**Madelung constants of cubic crystals by superposition**

Dear colleague,

Two lattice sums, those of caesium chloride and rock salt, fix the electrostatic energy of every structure built from four particular face-centred cubic sublattices. The seven problems below derive this and end with the BiF₃-type lattice, in which all holes of an fcc lattice are filled.

**Conventions.** The ions are rigid point charges $q_i$ in units of $e$, and $a$ is the edge of the conventional cube. Potentials are in units of $e/(4\pi\varepsilon_0 a)$ and energies in units of $e^2/(4\pi\varepsilon_0 a)$. The potential of a neutral periodic array is the periodic one whose mean over the cell is zero. The site potential $\varphi_i$ leaves out the ion's own Coulomb term. The energy of a neutral cell is then

$$E=\tfrac12\sum_i q_i\varphi_i ,$$

and the Madelung constant $M$ is defined by $E=-M$ per formula unit. The actual charges are thus contained in $M$. I write $M_C$ for CsCl and $M_N$ for NaCl, both with charges $\pm1$ and each referred to its own cube edge.

## Problem 1. Four sublattices, three patterns

Place fcc lattices of edge $a$ with origins at

$$A=(0,0,0),\quad B=(\tfrac14,\tfrac14,\tfrac14),\quad C=(\tfrac12,\tfrac12,\tfrac12),\quad D=(\tfrac34,\tfrac34,\tfrac34),$$

in units of $a$. Show that any neutral set of charges $(q_A,q_B,q_C,q_D)$ is a sum of one CsCl pattern and two NaCl patterns.

**Solution.** The points of $A$ are $(i,j,k)/2$ with integers whose sum is even. The shift to $C$ adds one to each integer, so $C$ holds the points with an odd sum. Together $A$ and $C$ form a simple cubic lattice of edge $a/2$. The shift by $(\tfrac14,\tfrac14,\tfrac14)$ carries this lattice into $B$ and $D$ together, which therefore occupy the centres of the small cubes.

Three charge patterns follow, written in the order $(A,B,C,D)$:

- $(1,-1,1,-1)$ is CsCl with cube edge $a/2$.
- $(1,0,-1,0)$ is NaCl with cube edge $a$.
- $(0,1,0,-1)$ is the same NaCl array, shifted by $(\tfrac14,\tfrac14,\tfrac14)$.

Give them the amplitudes

$$s=\tfrac12(q_A+q_C),\qquad m=\tfrac12(q_A-q_C),\qquad n=\tfrac12(q_B-q_D).$$

The sum has $s+m=q_A$ on $A$ and $s-m=q_C$ on $C$. Neutrality gives $-s=\tfrac12(q_B+q_D)$, so the sum has $-s+n=q_B$ on $B$ and $-s-n=q_D$ on $D$. All four charges are reproduced.

## Problem 2. The site potentials

Find the potential at each of the four sites.

**Solution.** Take the patterns one at a time, with unit amplitude.

*NaCl on A and C.* A shift by $(\tfrac12,\tfrac12,\tfrac12)$ reverses all charges, hence $\varphi_C=-\varphi_A$. The energy per formula unit is $\tfrac12(\varphi_A-\varphi_C)=\varphi_A$, so $\varphi_A=-M_N$ and $\varphi_C=+M_N$. Inversion through a point of $B$ or $D$ exchanges the lattices $A$ and $C$ and so reverses all charges too. Since that point stays in place, its potential equals its own negative and is zero.

*NaCl on B and D.* The shifted array gives $\varphi_B=-M_N$, $\varphi_D=+M_N$ and $\varphi_A=\varphi_C=0$.

*CsCl on all four.* The edge is $a/2$, and Coulomb potentials scale as the inverse length. The energy per formula unit is therefore $-2M_C$ in our units. A shift by $(\tfrac14,\tfrac14,\tfrac14)$ reverses all charges, so by the same argument as before $\varphi_A=\varphi_C=-2M_C$ and $\varphi_B=\varphi_D=+2M_C$.

Site potentials are linear in the charges. With the amplitudes of Problem 1,

$$\varphi_A=-2sM_C-mM_N,\qquad \varphi_C=-2sM_C+mM_N,$$
$$\varphi_B=+2sM_C-nM_N,\qquad \varphi_D=+2sM_C+nM_N.$$

## Problem 3. The superposition formula

Find the Madelung constant for the charges in one fcc primitive cell, which holds one site of each sublattice.

**Solution.** Insert the potentials into $E=\tfrac12\sum q_i\varphi_i$ and collect terms:

$$E=\tfrac12\left[-2sM_C\,(q_A+q_C-q_B-q_D)-mM_N\,(q_A-q_C)-nM_N\,(q_B-q_D)\right].$$

The first bracket is $4s$, the second $2m$ and the third $2n$. Hence

$$E=-4s^2M_C-(m^2+n^2)M_N .$$

No products such as $sm$ or $mn$ survive, so the energies of the three patterns add, just as their potentials do. In terms of the charges,

$$\boxed{M=(q_A+q_C)^2M_C+\tfrac14\left[(q_A-q_C)^2+(q_B-q_D)^2\right]M_N}$$

Two known cases check the factors. The charges $(1,0,-1,0)$ return $M_N$. The charges $(1,-1,1,-1)$ give $4M_C$, which is right for two formula units of CsCl on half the edge.

## Problem 4. Zinc blende and fluorite

Apply the formula to the ZnS (zinc blende) and CaF₂ structures, with charges $\pm1$ in the first and $+2,-1,-1$ in the second.

**Solution.** Zinc blende occupies $A$ and $B$ with charges $(1,-1,0,0)$. Then $(q_A+q_C)^2=1$, and both squares in the bracket equal one:

$$M(\mathrm{ZnS})=M_C+\tfrac12M_N .$$

Fluorite has its cations on $A$ and its anions on $B$ and $D$, with charges $(2,-1,0,-1)$. Now $(q_A+q_C)^2=4$, $(q_A-q_C)^2=4$ and $q_B-q_D=0$:

$$M(\mathrm{CaF_2})=4M_C+M_N .$$

Please watch the reference length when you compare tables. A constant referred to the nearest cation–anion distance $d$ is $M\,d/a$, because $M/a$ must stay the same. For NaCl $d=a/2$, so the term $\tfrac12M_N$ in the zinc blende relation has the value of the NaCl constant referred to $d$. The CsCl constant in the same relation is referred to its cube edge. The relations hold when every constant is referred to the cube edge.

## Problem 5. Values of the two constants

Express $M_C$ and $M_N$ by rapidly converging integrals and evaluate all constants so far.

**Solution.** Measure lengths in units of the CsCl cube edge and start from

$$\frac1r=\int_0^\infty\frac{e^{-\pi r^2x}}{\sqrt x}\,dx .$$

For each $x$ the lattice sum of Gaussians converges absolutely. In a neutral array its mean over the cell is zero, which is the convention adopted above. The sums factorise along the three axes into

$$u(x)=\sum_n e^{-\pi n^2x},\quad v(x)=\sum_n e^{-\pi(n+1/2)^2x},\quad w(x)=\sum_n(-1)^ne^{-\pi n^2x},$$

where $n$ runs over all integers. At a positive ion of CsCl, the like charges contribute $u^3$, the unlike ones $-v^3$, and the ion's own term is removed by $-1$:

$$-M_C=\int_0^\infty\frac{u^3-v^3-1}{\sqrt x}\,dx .$$

In NaCl the ions are spaced by half the cube edge, which supplies a factor 2, and their signs alternate along each axis:

$$-M_N=2\int_0^\infty\frac{w^3-1}{\sqrt x}\,dx .$$

Poisson's summation formula gives $u(x)=x^{-1/2}u(1/x)$, $v(x)=x^{-1/2}w(1/x)$ and $w(x)=x^{-1/2}v(1/x)$. Use these for $0<x<1$ and substitute $x\to1/x$ there. The powers of $x$ cancel, and the term $-1$ integrates to $-2$. The results are

$$M_C=2-\int_1^\infty\left[\frac{u^3-v^3-1}{\sqrt x}+u^3-w^3\right]dx,$$
$$M_N=4-2\int_1^\infty\left[\frac{w^3-1}{\sqrt x}+v^3\right]dx .$$

Numerical integration and the relations of Problem 4 give:

| Structure | Charges | $M$, referred to $a$ | $d/a$ | $M\,d/a$ |
|---|---|---|---|---|
| CsCl | $+1,-1$ | 2.03536 | $\sqrt3/2$ | 1.76267 |
| NaCl | $+1,-1$ | 3.49513 | $1/2$ | 1.74756 |
| ZnS | $+1,-1$ | 3.78293 | $\sqrt3/4$ | 1.63806 |
| CaF₂ | $+2,-1,-1$ | 11.6366 | $\sqrt3/4$ | 5.03878 |

## Problem 6. All fcc holes filled

In the BiF₃-type lattice one kind of ion sits on $A$. The other kind fills the tetrahedral holes $B$ and $D$ and the octahedral holes $C$. Take the charges $(3\zeta,-\zeta,-\zeta,-\zeta)$, so that $\zeta=1$ is the BiF₃ case with formal charges and $\zeta=-1$ the Li₃Bi case. Find the Madelung constant and the site potentials.

**Solution.** The combinations needed are $q_A+q_C=2\zeta$, $q_A-q_C=4\zeta$ and $q_B-q_D=0$. The formula of Problem 3 gives

$$M=4\zeta^2\,(M_C+M_N).$$

Reversing all charges leaves the energy unchanged, so BiF₃-type and Li₃Bi-type crystals share one constant. For $\zeta=\pm1$ it is 22.1220 referred to the cube edge, or 9.57909 referred to the distance $d=\sqrt3\,a/4$ between $A$ and a tetrahedral site.

The comparison with fluorite is brief: at equal $a$ and $\zeta=\pm1$, the constant is larger by $3M_N$. Filling the octahedral holes, with the charge on $A$ raised from 2 to 3 to keep the cell neutral, leaves the CsCl part as it was and adds to the NaCl part.

The magnitude $t$ of the octahedral charge is varied in the plot from fluorite at $t=0$ to BiF₃ at $t=1$, with the charges $(2+t,-1,-t,-1)$ and all constants referred to the cube edge. The CsCl part stays at $4M_C$, while the NaCl part grows as $(1+t)^2M_N$ and becomes the larger of the two beyond $t=$ 0.53.

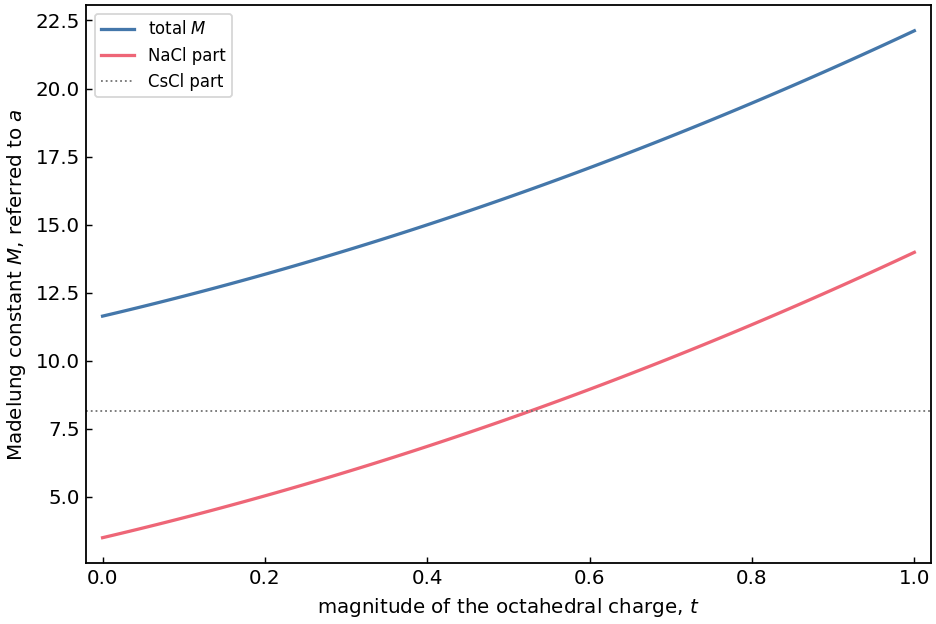

The amplitudes are $s=\zeta$, $m=2\zeta$, $n=0$, and Problem 2 yields

$$\varphi_A=-2\zeta(M_C+M_N),\qquad \varphi_B=\varphi_D=2\zeta M_C,\qquad \varphi_C=2\zeta(M_N-M_C).$$

For $\zeta=1$ these are −11.061 on $A$, 4.0707 on the tetrahedral sites and 2.9195 on the octahedral site. As a check, $\tfrac12(3\varphi_A-\varphi_B-\varphi_C-\varphi_D)=-4(M_C+M_N)$. The three ions of equal charge thus sit at two different potentials.

## Problem 7. Energies in a model crystal

Give a BiF₃-type model crystal with $\zeta=1$ an assumed cube edge of 6 Å. Find its electrostatic energy per formula unit, the difference in binding between the two kinds of negative ion, and the electrostatic part of the pressure.

**Solution.** The energy per formula unit is

$$E=-\frac{4(M_C+M_N)\,e^2}{4\pi\varepsilon_0a},$$

which is −53.1 eV for the assumed edge. It is counted from separated ions at rest and leaves out the short-range repulsion.

Now carry one negative ion to a fixed point outside the crystal, with all other ions held in place. The work is $e$ times the site potential less that of the outside point, in ordinary units. The outside point drops out when the two kinds of site are compared:

$$W_{\rm tet}-W_{\rm oct}=\frac{e^2}{4\pi\varepsilon_0a}\,(4M_C-2M_N).$$

The difference is 2.76 eV, so the electrostatic forces hold a tetrahedral ion more firmly than an octahedral one. In the Li₃Bi case both the charge and the potential change sign, and the same difference applies to the positive ions.

For the pressure, the volume per formula unit is $V=a^3/4$, since the cube holds four formula units. With $M=4(M_C+M_N)$,

$$p_{\rm el}=-\frac{dE}{dV}=-\frac{dE/da}{dV/da}=-\frac{4}{3}\,\frac{M e^2}{4\pi\varepsilon_0a^4}.$$

This is −52.5 GPa. In a static lattice whose energy is this term plus a short-range repulsion, equilibrium at zero external pressure requires the repulsion to supply the same amount with positive sign.